\section*{Worked problem: magnetoresistance of a junction with many vacancies}

\subsection*{Problem}

A model of a large-area Co/AlO$_x$/Co junction carries its current through vacancy levels in the oxide. All parameters below are assumed, so the results belong to the model.

\begin{itemize}
\item Junction area $A=1\ \mathrm{mm^2}$, barrier thickness $d=2\ \mathrm{nm}$.
\item Decay constant of the wave amplitude in the barrier: $\kappa=5\ \mathrm{nm^{-1}}$.
\item Density of vacancy levels per volume and energy: $n=0.01\ \mathrm{nm^{-3}\,eV^{-1}}$, uniform in position and energy.
\item Level width due to one electrode, for a vacancy at its interface: $g_\uparrow=70\ \mathrm{meV}$ for majority spin, $g_\downarrow=30\ \mathrm{meV}$ for minority spin.
\end{itemize}

Premises:
\begin{itemize}
\item Zero temperature and linear response; direct tunnelling is left out.
\item Vacancies are independent. Each has one orbital level, open to both spins, without Coulomb interaction. Spin is conserved.
\item $\kappa$ and the widths do not depend on energy. The electrodes are identical, and $g_\sigma=\gamma\rho_\sigma$, with $\rho_\sigma$ the density of states at the Fermi level and $\gamma$ a common coupling constant.
\end{itemize}

Find:
\begin{enumerate}
\item[(a)] the average conductance of one spin channel;
\item[(b)] the conductances $G_{\mathrm P}$ and $G_{\mathrm{AP}}$ for parallel and antiparallel magnetizations, and the ratio $\mathrm{TMR}=(G_{\mathrm P}-G_{\mathrm{AP}})/G_{\mathrm{AP}}$;
\item[(c)] a bound on the sample-to-sample spread of the TMR.
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) One vacancy.}
Let $z$ be the distance of the vacancy from the left electrode, and $E_0$ its level energy. For one spin, write $a=\gamma\rho_L$ and $b=\gamma\rho_R$. The widths follow the squared amplitude:
\begin{equation}
\Gamma_L=a\,e^{-2\kappa z},\qquad \Gamma_R=b\,e^{-2\kappa(d-z)} .
\label{widths}
\end{equation}
The Landauer formula with a Breit--Wigner transmission gives the conductance at the Fermi energy $E_F$:
\begin{equation}
G_1=\frac{e^2}{h}\,T,\qquad
T=\frac{\Gamma_L\Gamma_R}{(E_F-E_0)^2+(\Gamma_L+\Gamma_R)^2/4} .
\end{equation}

\paragraph{Sum over energies.}
The density of levels is uniform, so $E_0$ runs over all energies with constant weight:
\begin{equation}
\int_{-\infty}^{\infty}T\,dE_0=\frac{2\pi\,\Gamma_L\Gamma_R}{\Gamma_L+\Gamma_R} .
\label{energy}
\end{equation}

\paragraph{Sum over depths.}
The two widths are equal at
\begin{equation}
z_0=\frac d2+\frac{1}{4\kappa}\ln\frac ab ,
\end{equation}
where both have the value
\begin{equation}
s=\sqrt{ab}\;e^{-\kappa d} .
\end{equation}
With $u=2\kappa(z-z_0)$, Eq.~(\ref{widths}) becomes $\Gamma_L=s\,e^{-u}$, $\Gamma_R=s\,e^{u}$. The right side of Eq.~(\ref{energy}) is then $\pi s/\cosh u$, which peaks at $u=0$. Integration over the barrier gives
\begin{equation}
\int_0^d\frac{\pi s}{\cosh u}\,dz
=\frac{\pi s}{2\kappa}\,\pi(1-f),
\end{equation}
\begin{equation}
f=\frac2\pi\left[\arctan\!\left(\sqrt{\frac ab}\,e^{-\kappa d}\right)+\arctan\!\left(\sqrt{\frac ba}\,e^{-\kappa d}\right)\right] .
\end{equation}
Here $\kappa d=10$. For unequal spin densities, $a=g_\uparrow$ and $b=g_\downarrow$, the fraction is $f=0.00631\,\%$; for equal ones it is smaller. Drop $f$, which amounts to extending the $u$ range to $\pm\infty$. Multiplication by $nA\,e^2/h$ gives the spin-channel conductance:
\begin{equation}
G=C\,s=C\gamma\sqrt{\rho_L\rho_R}\;e^{-\kappa d},
\qquad C=\frac{e^2}{h}\,\frac{\pi^2 nA}{2\kappa} .
\label{sqrt}
\end{equation}
The square root arises because the sum is dominated by depths near $z_0$, and $z_0$ moves with the ratio of the densities. For $a=g_\uparrow$, $b=g_\downarrow$ it lies $0.0424\ \mathrm{nm}$ from the middle, towards the electrode with the smaller density.

Units: $nA/\kappa$ is an inverse energy, so $C$ is a conductance per energy. Its value is
\begin{equation}
C=382\ \mathrm{S\,meV^{-1}} .
\end{equation}

\paragraph{(b) Two magnetic states.}
In the parallel state one channel joins majority to majority states and the other minority to minority states. In the antiparallel state each channel joins majority to minority states. Equation~(\ref{sqrt}) gives
\begin{equation}
G_{\mathrm P}=C(g_\uparrow+g_\downarrow)e^{-\kappa d},\qquad
G_{\mathrm{AP}}=2C\sqrt{g_\uparrow g_\downarrow}\;e^{-\kappa d} .
\end{equation}
Numerically,
\begin{equation}
G_{\mathrm P}=1.74\ \mathrm{S},\qquad
G_{\mathrm{AP}}=1.59\ \mathrm{S} .
\end{equation}
Define the polarization
\begin{equation}
P=\frac{\rho_\uparrow-\rho_\downarrow}{\rho_\uparrow+\rho_\downarrow}
=\frac{g_\uparrow-g_\downarrow}{g_\uparrow+g_\downarrow}=0.400 .
\end{equation}
Since $4g_\uparrow g_\downarrow=(g_\uparrow+g_\downarrow)^2(1-P^2)$,
\begin{equation}
\mathrm{TMR}=\frac{g_\uparrow+g_\downarrow}{2\sqrt{g_\uparrow g_\downarrow}}-1
=\frac{1}{\sqrt{1-P^2}}-1=9.11\,\% .
\end{equation}
The constants $n$, $A$, $\kappa$, $d$ and $\gamma$ cancel.

For comparison, let each spin conductance be proportional to the product $\rho_L\rho_R$. The same sums over spin then give
\begin{equation}
\frac{\rho_\uparrow^2+\rho_\downarrow^2}{2\rho_\uparrow\rho_\downarrow}-1
=\frac{2P^2}{1-P^2}=38.1\,\% .
\end{equation}
At this $P$, the square-root law gives the smaller ratio.

The gap between the two laws widens as the polarization grows, starting from zero at $P=0$. The curves show the TMR against $P$ for identical electrodes, with spin conductances proportional to $\sqrt{\rho_L\rho_R}$ or to $\rho_L\rho_R$; no other parameter enters. The vertical line marks the model junction, $P=0.400$.

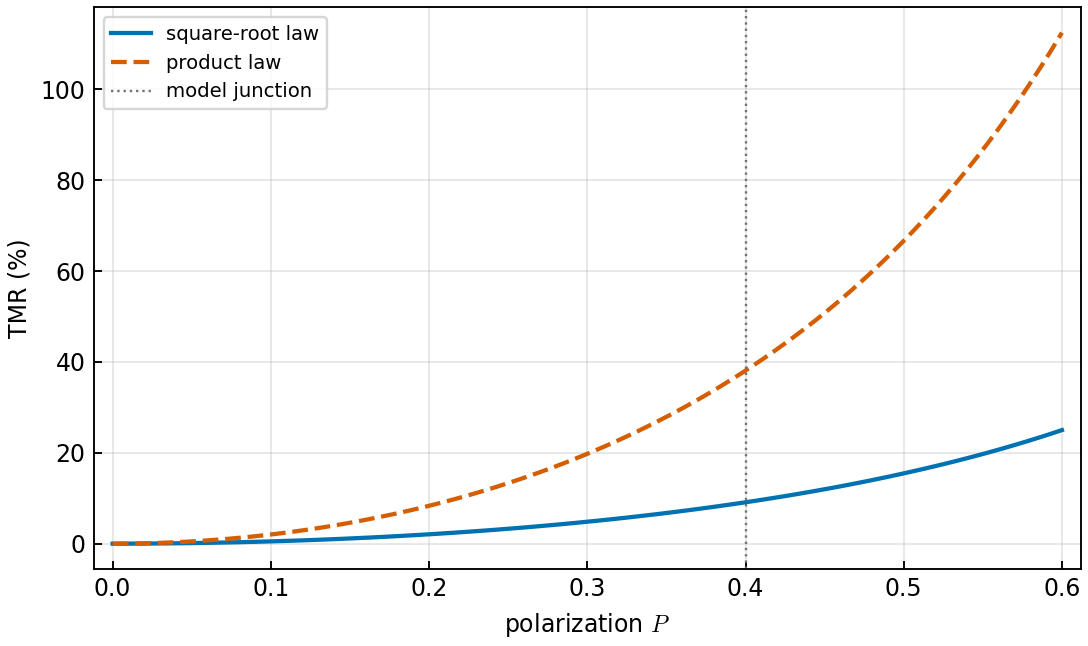

\paragraph{(c) Spread between samples.}
Let the vacancies be Poisson distributed in position and energy with density $n$. The variance of a sum over vacancies is then the density times the integral of the squared summand. The energy integral is
\begin{equation}
\int_{-\infty}^{\infty}T^2\,dE_0=\frac{4\pi(\Gamma_L\Gamma_R)^2}{(\Gamma_L+\Gamma_R)^3}
=\frac{\pi s}{2\cosh^3u} .
\end{equation}
With $dz=du/(2\kappa)$, the extended $u$ range and $\int_{-\infty}^{\infty}du/\cosh^3u=\pi/2$,
\begin{equation}
\mathrm{Var}\,G=\left(\frac{e^2}{h}\right)^2 nA\,\frac{\pi^2 s}{8\kappa} .
\end{equation}
Division by $G^2$ from Eq.~(\ref{sqrt}) gives the relative standard deviation of one channel:
\begin{equation}
\delta=\sqrt{\frac{\kappa}{2\pi^2 nA\,s}} .
\end{equation}
It falls as $A^{-1/2}$ and is largest for the smallest $s$, the minority-to-minority channel. There
\begin{equation}
s=g_\downarrow e^{-\kappa d}=0.00136\ \mathrm{meV},\qquad
\delta_{\max}=0.431\,\% .
\end{equation}
The standard deviation of a sum is at most the sum of the standard deviations, whatever the correlation. Hence $G_{\mathrm P}$ and $G_{\mathrm{AP}}$ each have a relative spread of at most $\delta_{\max}$. To first order in the fluctuations, their quotient $1+\mathrm{TMR}$ has a relative spread of at most $2\delta_{\max}$, so
\begin{equation}
\Delta(\mathrm{TMR})\le 2\delta_{\max}(1+\mathrm{TMR})
=0.941\ \mbox{percentage points} .
\end{equation}
This bound is less than one fifth of the TMR itself.

\paragraph{Result.}
The model junction has $G_{\mathrm P}=1.74\ \mathrm{S}$, $G_{\mathrm{AP}}=1.59\ \mathrm{S}$ and $\mathrm{TMR}=9.11\,\%$, with a standard deviation between samples of at most $0.941$ percentage points.